\section*{Premises}

\textbf{Lecturer.} We want the relative change $\delta$ that the Uehling potential makes in the parity-violating matrix element $\langle s_{1/2}|H_W|p_{1/2}\rangle$ of a valence electron in lead or bismuth. Put $\hbar=c=m_e=1$, so that lengths are measured in the reduced Compton wavelength $\bar\lambda_C=386$~fm, and write
\begin{equation}
a=Z\alpha,\qquad \gamma=\sqrt{1-a^2},\qquad \epsilon=\frac{2\alpha}{3\pi}.
\end{equation}
Here $Z$ is the nuclear charge number and $\alpha$ the fine-structure constant; $C$ will denote Euler's constant. We take $a<\sqrt3/2$, so that $2\gamma>1$, and a nuclear radius $R\ll1$. The potential energy of the electron in the field of a point nucleus is $-q(r)/r$, with $q=a+\delta q$ and the Uehling term
\begin{equation}\label{eq:U}
\begin{aligned}
\delta q&=a\epsilon\,U(r),\qquad U(r)=\int_1^\infty w(\xi)\,e^{-2r\xi}\,d\xi,\\
w(\xi)&=\Bigl(1+\frac{1}{2\xi^2}\Bigr)\frac{\sqrt{\xi^2-1}}{\xi^2}.
\end{aligned}
\end{equation}
We work to first order in $\epsilon$.

\textbf{Student.} But $U$ dies exponentially beyond $r\sim1$, while a valence electron is screened and spread over the whole atom. How can a calculation near the nucleus describe it?

\textbf{Lecturer.} Through two premises. First, in the region where $U$ acts we drop the screening and the binding energy, so the total energy is $E=1$. Second, the norm of the orbital is collected far outside that region, and we take the amplitude of the wave out there to be unchanged by $\delta q$. For a spinor with upper component $P\,\Omega_\kappa/r$ and lower component $iQ\,\Omega_{-\kappa}/r$, where $\Omega_\kappa$ is a spherical spinor, the radial Dirac equations are then
\begin{equation}\label{eq:dirac}
\dot P=-\kappa P+(q+2r)\,Q,\qquad \dot Q=\kappa Q-qP .
\end{equation}
A dot means $d/dt$ with $t=\ln r$. The $s_{1/2}$ state has $\kappa=-1$, the $p_{1/2}$ state has $\kappa=+1$, and the term $2r$ carries the electron mass.

The weak Hamiltonian is a constant times $\rho(r)\gamma_5$, where $\rho$ is the density of weak charge. The Dirac matrix $\gamma_5$ interchanges upper and lower components, so
\begin{equation}\label{eq:D}
\langle s_{1/2}|H_W|p_{1/2}\rangle\propto\int_0^\infty\rho\,D\,r^2\,dr,\qquad
D(r)=\frac{P_sQ_p-Q_sP_p}{r^2}.
\end{equation}

\textbf{Student.} For a point charge the regular solutions go as $r^\gamma$, so $D\propto r^{2\gamma-2}$ diverges at the origin. Where do you evaluate it?

\textbf{Lecturer.} At $r=R$. Call this the sampling model: the potential is that of a point nucleus, and $\delta=\delta D(R)/D(R)$. We shall put in an extended nucleus afterwards and find which terms it changes. The claim is that, apart from terms that vanish as $R\to0$,
\begin{equation}\label{eq:claim}
\begin{aligned}
\delta&=\delta_{\log}+\delta_c,\qquad
\delta_{\log}=\frac{2\alpha}{3\pi}\,\frac{(Z\alpha)^2}{\gamma}\,\ln^2\frac{b\bar\lambda_C}{R},\\
b&=\exp\Bigl(\frac{1}{2\gamma}-C-\frac56\Bigr),
\end{aligned}
\end{equation}
where $\delta_c$ is independent of $R$ and has the leading term $\alpha(Z\alpha)/4$ at small $Z\alpha$.

\section*{First route: a running exponent}

\textbf{Student.} A single electron loop gives the charge a single logarithm. Where would a second one come from?

\textbf{Lecturer.} From an integration over $\ln r$. Get the first one by splitting $w$ into $1/\xi$ and the rest. The part $1/\xi$ gives an exponential integral, which behaves as $-\ln 2r-C$ at small $r$. In the rest we may set $r=0$, and $\int_1^\infty(w-1/\xi)\,d\xi=\ln2-5/6$. Hence for $r\ll1$ the charge runs as
\begin{equation}\label{eq:L}
q=a\,[1+\epsilon L(r)],\qquad L(r)=\ln\frac1r-C-\frac56 .
\end{equation}

In the same region we drop the mass term $2r$ from \eqref{eq:dirac}. The equations then have a symmetry: if $(P,Q)$ solves them for $\kappa$, then $(-Q,P)$ solves them for $-\kappa$, whatever $q(r)$ is. So $(P_p,Q_p)$ is a constant times $(-Q_s,P_s)$. Write $P_s=G\cos\theta$ and $Q_s=-G\sin\theta$. Then $D\propto G^2/r^2$, and the radial equations become
\begin{equation}\label{eq:phase}
\dot\theta=q-\sin2\theta,\qquad \frac{d\ln G^2}{dt}=2\cos2\theta .
\end{equation}
For constant $q=a$ the regular solution is the fixed point $\sin2\theta=a$, $\cos2\theta=\gamma$, which gives $D\propto r^{2\gamma-2}$.

Suppose now that the exponent follows the local charge. It changes by $\delta\gamma=-a\,\delta q/\gamma=-\epsilon a^2L/\gamma$. Going inward from a fixed outer amplitude, $\ln D$ gains $-2\int\delta\gamma\,dt$, and the integral of $L$ over $\ln r$ produces $(\epsilon a^2/\gamma)L^2(R)$. A larger charge makes $D$ rise more steeply towards the nucleus, so the correction is positive.

\textbf{Student.} I don't accept that supposition. If $\theta$ sat at the fixed point, $\dot\theta$ would vanish, yet the fixed point moves with $r$. The angle has to lag behind.

\textbf{Lecturer.} It does, and the lag supplies the $1/(2\gamma)$ in $b$. Linearise \eqref{eq:phase} about the Coulomb fixed point:
\begin{equation}\label{eq:lin}
\frac{d\,\delta\theta}{dt}=a\epsilon L-2\gamma\,\delta\theta,\qquad
\frac{d\,\delta\ln G^2}{dt}=-4a\,\delta\theta .
\end{equation}
The homogeneous solution of the first equation goes as $r^{-2\gamma}$. It is an admixture of the irregular wave, and we exclude it. Since $\dot L=-1$, the remaining solution is
\begin{equation}
\delta\theta=\frac{a\epsilon}{2\gamma}\,\Lambda(r),\qquad \Lambda(r)=L(r)+\frac{1}{2\gamma}.
\end{equation}
Insert this in the second equation and integrate from $R$ to a fixed radius $r_1$ with $R\ll r_1\ll1$:
\begin{equation}\label{eq:first}
\delta=\frac{\delta D(r_1)}{D(r_1)}+\frac{\epsilon a^2}{\gamma}\bigl[\Lambda^2(R)-\Lambda^2(r_1)\bigr].
\end{equation}
The terms at $r_1$ do not contain $R$, and $\Lambda(R)=\ln(b\bar\lambda_C/R)$. That is $\delta_{\log}$ of \eqref{eq:claim}, with its $b$.

\textbf{Student.} You have hidden the whole region $r\sim1$ in a constant. Your logarithmic term is of order $a^2$, so a constant of order $a$ could compete with it.

\textbf{Lecturer.} There is such a term. To find it, keep the mass and switch off the Coulomb field, leaving $\delta q$ as the perturbation. The free regular solutions of \eqref{eq:dirac} are $(P_s,Q_s)=(r,0)$ and $(P_p,Q_p)=(2r^2/3,\,r)$. To first order in $\delta q$,
\begin{equation}
\frac{d(rQ_s)}{dr}=-r\,\delta q,\qquad
\frac{d}{dr}\frac{P_s}{r}=\frac{2Q_s}{r},\qquad
\frac{d}{dr}\frac{Q_p}{r}=-\frac23\,\delta q .
\end{equation}
Integrate the first equation, insert it in the second and exchange the order of integration. Between the origin and large $r$, the ratio $P_s/r$ falls by $2\int_0^\infty\delta q\,dr$. By the third equation $Q_p/r$ falls by one third of that. With the outer amplitudes fixed, the inner values rise by these fractions, and the first-order part of $Q_sP_p/r^2$ vanishes as $r\to0$. The substitution $\xi=1/\cos\varphi$ gives $\int_1^\infty w\,d\xi/\xi=\pi/4+\pi/32$, so $\int_0^\infty U\,dr=9\pi/64$ and
\begin{equation}\label{eq:linear}
\delta_{\rm lin}=\frac83\,a\epsilon\,\frac{9\pi}{64}=\frac{\alpha\,(Z\alpha)}{4}.
\end{equation}

\section*{Second route: Coulomb Green function and Mellin transform}

\textbf{Student.} You dropped the mass for one term and the Coulomb field for the other, and you replaced $U$ by a logarithm. I want a calculation that keeps all three.

\textbf{Lecturer.} Then start again from \eqref{eq:dirac} with $q=a$. Eliminating $P$ gives $\ddot Q+(2ar-\gamma^2)Q=0$, which is Bessel's equation of order $2\gamma$ in $x=\sqrt{8ar}$. Write $J=J_{2\gamma}(x)$ and $Y=Y_{2\gamma}(x)$. The regular and irregular solutions $\psi=(P,Q)$ are
\begin{equation}
\psi_J=\Bigl(\frac{\kappa J-\dot J}{a},\;J\Bigr),\qquad
\psi_Y=\Bigl(\frac{\kappa Y-\dot Y}{a},\;Y\Bigr).
\end{equation}
Define $\psi_1\cdot\psi_2=P_1P_2+Q_1Q_2$ and $\psi_1\times\psi_2=P_1Q_2-Q_1P_2$. The Bessel Wronskian $J\dot Y-\dot JY=1/\pi$ gives $\psi_J\times\psi_Y=1/(\pi a)$.

The perturbation adds the source $\delta q\,(Q_J,-P_J)$ to the right side of \eqref{eq:dirac}. Put $\delta\psi=c_J\psi_J+c_Y\psi_Y$, so that $\dot c_J\psi_J+\dot c_Y\psi_Y$ equals this source. Cross products with $\psi_Y$ and $\psi_J$ isolate the two derivatives, and we obtain the Green-function solution
\begin{equation}\label{eq:green}
\begin{aligned}
c_J(R)&=-\pi a\int_R^\infty\psi_J\cdot\psi_Y\;\delta q\,\frac{dr}{r},\\
c_Y(R)&=-\pi a\int_0^R\psi_J\cdot\psi_J\;\delta q\,\frac{dr}{r}.
\end{aligned}
\end{equation}

\textbf{Student.} Regularity fixes the lower limit in $c_Y$. But I could add any multiple of $\psi_J$ to your irregular solution, and your upper limit in $c_J$ would then give a different answer.

\textbf{Lecturer.} The premise about the outer amplitude settles that. At large $x$, the functions $J$ and $Y$ oscillate with equal amplitudes, a quarter period apart. An admixture of $\psi_Y$ therefore shifts the phase and leaves the amplitude unchanged to first order. With this choice of irregular solution, a fixed amplitude means $c_J(\infty)=0$.

Now $r^2D=\psi^s\times\psi^p$. Each $c_J$ rescales its orbital and enters $\delta$ directly. In the sum over $\kappa=\pm1$ the terms linear in $\kappa$ cancel, which leaves the kernel
\begin{equation}\label{eq:kernel}
k(r)=-\pi a\sum_\kappa\psi_J\cdot\psi_Y=-\frac{2\pi}{a}\bigl[(1+a^2)JY+\dot J\dot Y\bigr].
\end{equation}
For small $r$ we have $\dot J\to\gamma J$, $\dot Y\to-\gamma Y$ and $JY\to-1/(2\pi\gamma)$, so $k(0)=2a/\gamma$.

The same limiting forms serve for $c_Y$, whose integral runs over $r\le R$. Replacing $\psi_J$ by $\psi_Y$ in the orbital $\kappa$ multiplies $\psi^s\times\psi^p$ by $(1+\kappa\gamma)Y/J$. Also $\psi_J\cdot\psi_J=2(1-\kappa\gamma)J^2/a^2$, with $J^2\propto r^{2\gamma}$. Because $(1+\kappa\gamma)(1-\kappa\gamma)=a^2$, the two orbitals contribute equally, and
\begin{equation}\label{eq:sum}
\delta=a\epsilon\left[\int_R^\infty k\,U\,\frac{dr}{r}
+\frac{2a}{\gamma}\int_0^R\Bigl(\frac rR\Bigr)^{2\gamma}U\,\frac{dr}{r}\right].
\end{equation}

For $2\gamma>1$ the Bessel series give $k(r)-k(0)=O(r)$. The integral containing this difference converges at the origin, so we extend it down to zero. Apart from terms of order $R\ln R$,
\begin{equation}\label{eq:split}
\begin{aligned}
\delta&=\frac{2\epsilon a^2}{\gamma}\,I(R)+\delta_m,\qquad
\delta_m=a\epsilon\int_0^\infty\Bigl(k-\frac{2a}{\gamma}\Bigr)U\,\frac{dr}{r},\\
I(R)&=\int_R^\infty U\,\frac{dr}{r}+\int_0^R\Bigl(\frac rR\Bigr)^{2\gamma}U\,\frac{dr}{r}.
\end{aligned}
\end{equation}
The mass term of the Dirac equation has gone into $\delta_m$, which does not contain $R$.

\textbf{Student.} If you now insert the running charge in $I$, you are back on the first route.

\textbf{Lecturer.} I shall use the Mellin transform of the full function \eqref{eq:U} instead. The integral over $r$ gives a gamma function. With $\xi^{-2}$ as the variable, the integral over $\xi$ gives Euler's beta function $B$. For $\operatorname{Re}z>0$,
\begin{equation}\label{eq:mellin}
\tilde U(z)=\int_0^\infty U\,r^{z-1}dr
=\frac{\Gamma(z)}{2^z}\,\frac{3(z+2)}{4(z+3)}\,B\Bigl(\frac32,\frac z2\Bigr).
\end{equation}
The inverse transform expresses $U$ as a superposition of powers $r^{-z}$. For each power the two integrals in $I$ give $R^{-z}/z$ and $R^{-z}/(2\gamma-z)$. On an upward vertical contour with $0<\operatorname{Re}z<2\gamma$, therefore,
\begin{equation}
I(R)=\frac{1}{2\pi i}\int\frac{\tilde U(z)\,R^{-z}}{z\,[1-z/(2\gamma)]}\,dz .
\end{equation}
The factor $\Gamma(z)$ decays exponentially along vertical lines, so we may move the contour to the left. It first crosses a triple pole at $z=0$. The next pole, at $z=-1$, contributes a term of order $R$. To get the residue at zero, write
\begin{equation}
z^2\tilde U(z)=2^{-z}\,\Gamma(1+z)\,\frac{1+z/2}{1+z/3}\,
\frac{\Gamma(1+z/2)\,\Gamma(3/2)}{\Gamma(3/2+z/2)}.
\end{equation}
The first and second derivatives of $\ln\Gamma$ are $-C$ and $\pi^2/6$ at argument $1$. They are $2-C-2\ln2$ and $\pi^2/2-4$ at argument $3/2$. Hence
\begin{equation}
\ln\bigl[z^2\tilde U(z)\bigr]=-\Bigl(C+\frac56\Bigr)z
+\Bigl(\frac{\pi^2}{12}+\frac{31}{36}\Bigr)\frac{z^2}{2}+O(z^3).
\end{equation}
The factors $R^{-z}$ and $[1-z/(2\gamma)]^{-1}$ add $z\ln(1/R)+z/(2\gamma)+z^2/(8\gamma^2)$ to this logarithm. The integrand is thus $z^{-3}\exp[z\ln(b/R)+fz^2/2+O(z^3)]$, with the $b$ of \eqref{eq:claim} and
\begin{equation}
f=\frac{\pi^2}{12}+\frac{31}{36}+\frac{1}{4\gamma^2}.
\end{equation}
Its residue is $[\ln^2(b/R)+f]/2$. Restoring $\bar\lambda_C$, we have
\begin{equation}\label{eq:second}
\delta=\frac{\epsilon a^2}{\gamma}\ln^2\frac{b\bar\lambda_C}{R}+\delta_c,\qquad
\delta_c=\frac{\epsilon a^2}{\gamma}\,f+\delta_m .
\end{equation}

\textbf{Student.} The logarithm agrees. But $\delta_c$ must also reproduce the linear term, and I see no factor $8/3$ in your kernel.

\textbf{Lecturer.} Let $a\to0$ at fixed $r$. The order of the Bessel functions tends to $2$, and $x^2=8ar$ is small. Then $J=x^2/8-x^4/96+\dots$ and $Y=-4/(\pi x^2)-1/\pi+\dots$, while the dot is $(x/2)\,d/dx$. The constant terms of $JY$ and $\dot J\dot Y$ cancel, and their sum begins with $-x^2/(6\pi)$. So \eqref{eq:kernel} tends to $8r/3$, and
\begin{equation}
\delta_m\simeq\frac83\,a\epsilon\,\tilde U(1)=\frac83\,a\epsilon\,\frac{9\pi}{64}=\frac{\alpha\,(Z\alpha)}{4},
\end{equation}
in agreement with \eqref{eq:linear}.

\section*{The extended nucleus}

\textbf{Student.} Both routes sample a point-nucleus wave at $R$. Inside an extended nucleus the potential is different, and so is its Uehling correction. Why should either logarithm survive?

\textbf{Lecturer.} Let $K$ be the average of $D$ over the extended nucleus, with weight $\rho$, divided by the sampled value $D(R)$, for equal amplitudes at $r\gg R$. Without the mass term, the radial equations contain no length other than $R$. So the Coulomb value of $K$ depends on $a$ and on the nuclear shape, and not on $R$.

The Uehling potential of the extended charge follows from folding $L(d)/d$ with the charge density, where $d$ is the distance to the source point. Split $L(d)=L(R)-\ln(d/R)$. The first part multiplies $a$ by $1+\epsilon L(R)$. The second depends on the ratio $d/R$, so it changes $\ln K$ by an amount independent of $R$. Thus $\delta$ gains $\epsilon L(R)\,a\,d\ln K/da$ plus a constant. Completing the square, we find that the coefficient of the squared logarithm is unchanged, that $\delta_c$ changes, and that
\begin{equation}\label{eq:nu}
b\to b\,e^{\nu},\qquad \nu=\frac{\gamma}{2a}\,\frac{d\ln K}{da}.
\end{equation}

\textbf{Student.} Then $\nu$ might cancel the $1/(2\gamma)$ that you worked for.

\textbf{Lecturer.} Compute it for a uniform sphere of electric and weak charge, at lowest order in $a$. With $y=r/R$, the charge function is $q=ay(3-y^2)/2$ inside and $q=a$ outside. Equations \eqref{eq:phase} reduce to $\dot\theta=q-2\theta$ and $d\ln D/dt=-4\theta^2$. The regular, continuous solution is
\begin{equation}
\theta=a\Bigl(\frac y2-\frac{y^3}{10}\Bigr)\quad(y\le1),\qquad
\theta=a\Bigl(\frac12-\frac{1}{10y^2}\Bigr)\quad(y\ge1).
\end{equation}
The point nucleus has $\theta=a/2$. Integrating the difference of the two slopes inward from large $y$ shows that $\ln D$ at the surface lies below its point value by $19a^2/100$. Inside, $\ln D$ is a constant minus $a^2(y^2/2-y^4/10+y^6/150)$, and its volume average exceeds its surface value by $0.1473\,a^2$. Therefore
\begin{equation}
\ln K=-0.0427\,a^2+O(a^4),\qquad \nu=-0.0427+O(a^2).
\end{equation}
At this order $|\nu|$ is less than a tenth of $1/(2\gamma)$.

\section*{Lead and bismuth}

\textbf{Student.} An optical rotation involves many orbitals. How does a single $\delta$ enter it?

\textbf{Lecturer.} Take a magnetic-dipole line whose rotation angle is proportional to $\operatorname{Im}(E1_{\rm PV}/M1)$. Let the parity-violating amplitude $E1_{\rm PV}$ be a sum of terms, each containing one weak matrix element between $s_{1/2}$ and $p_{1/2}$ orbitals that obey our premises. Our $\delta$ contains no principal quantum number, so it factors out of the sum. With the energy denominators, the electric-dipole elements and the magnetic amplitude $M1$ held fixed, the angle is multiplied by $1+\delta$.

For numbers, take model nuclei of mass number $A$ and radius $R=r_0A^{1/3}$, with an assumed $r_0=1.2$~fm. The table gives the sampling model for lead and bismuth, and for caesium as a case of lower $Z$. The last four columns are in percent. To evaluate $\delta_m$, insert the power series of the Bessel functions in \eqref{eq:split}; each power $r^z$ in the kernel contributes $\tilde U(z)$.

\begin{center}
\begin{tabular}{lcccccccc}
\hline
 & $Z$ & $A$ & $R$ (fm) & $\ln(b\bar\lambda_C/R)$ & $\delta_{\log}$ & $\delta_{\rm lin}$ & $\delta_{\log}+\delta_{\rm lin}$ & $\delta_{\log}+\delta_c$\\
\hline
Cs & 55 & 133 & 6.13 & 3.28 & 0.293 & 0.073 & 0.37 & 0.45\\
Pb & 82 & 208 & 7.11 & 3.21 & 0.712 & 0.109 & 0.82 & 1.05\\
Bi & 83 & 209 & 7.12 & 3.21 & 0.736 & 0.110 & 0.85 & 1.09\\
\hline
\end{tabular}
\end{center}

The logarithmic and linear terms together raise the matrix element of the model by about 0.4 percent for caesium, by 0.82 percent for lead and by 0.85 percent for bismuth.

\textbf{Student.} With a logarithm of 3.21 for lead, the value of $b$ and the constant must matter.

\textbf{Lecturer.} They do. Omitting the $1/(2\gamma)$ from $b$ would reduce $\delta_{\log}$ for lead from 0.71 to 0.46 percent. The extended nucleus adds the term $2\nu(\epsilon a^2/\gamma)\ln(b\bar\lambda_C/R)$, which lowers the lead value by 0.019 percentage points if $\nu$ has its lowest-order value. The last column shows the effect of the whole constant of the sampling model, of which $\delta_{\rm lin}$ is the leading term in $a$. In each row $\delta_{\log}$ is larger than $\delta_c$.

The plot below follows the last four columns of the table as functions of $Z$, with the radius held at the lead value $R=7.11$~fm. The linear term exceeds $\delta_{\log}$ only for light nuclei; for heavy ones the squared logarithm, with its factor $(Z\alpha)^2/\gamma$, dominates. The gap between the two upper curves is $\delta_c-\delta_{\rm lin}$, the part of the constant that only the second route supplies, and it grows with $Z$ to 0.23 percentage points at lead.

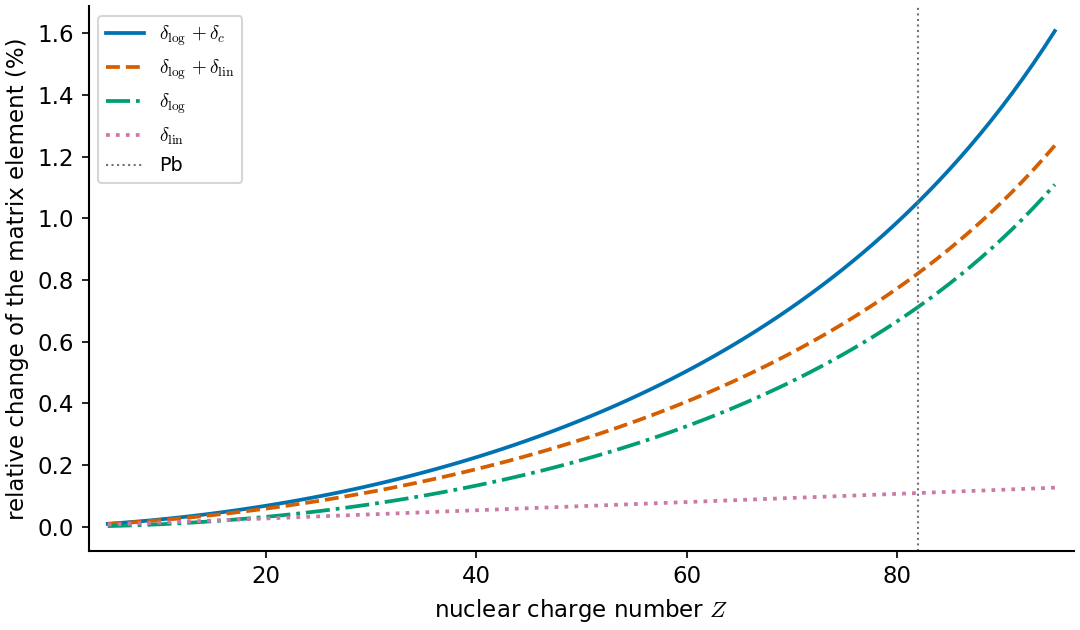

\section*{What each route assumes}

\textbf{Student.} The two routes cannot check a premise that they share. Which ones do they share?

\textbf{Lecturer.} Both treat one Dirac electron to first order in the Uehling potential, so $\delta$ is the Uehling contribution and contains no other radiative correction. Both drop screening and binding energy where that potential acts, hold the outer amplitude fixed, and discard terms that vanish as $R/\bar\lambda_C\to0$. Both use the sampling model. Passing to an extended nucleus keeps the coefficient of the squared logarithm, changes $b$ according to \eqref{eq:nu}, and adds a shape-dependent constant that the table does not contain.

\textbf{Student.} And what does the first route need besides?

\textbf{Lecturer.} It needs the regular solution in the region $r\ll\bar\lambda_C$, which includes $r=R$, with the mass term dropped and $U$ replaced by $L$. It uses no explicit solution at larger radii, because the outer region enters \eqref{eq:first} through a number independent of $R$. It therefore determines $\delta_{\log}$, including $b$, without an expansion in $Z\alpha$, and it leaves $\delta_c$ open. Its linear term comes from a separate calculation at first order in $Z\alpha$.

\textbf{Student.} And the second?

\textbf{Lecturer.} It needs the unscreened Coulomb solutions at $E=1$ over the whole range of $U$, and it identifies the fixed outer amplitude with that of the Bessel waves. It uses $2\gamma>1$ to make $k(r)-k(0)$ of order $r$. In return it keeps the mass term and the full Uehling function, and it gives $\delta_{\log}$ and $\delta_c$ of the sampling model together in \eqref{eq:second}, with $\alpha(Z\alpha)/4$ as the leading term of $\delta_c$ at small $Z\alpha$.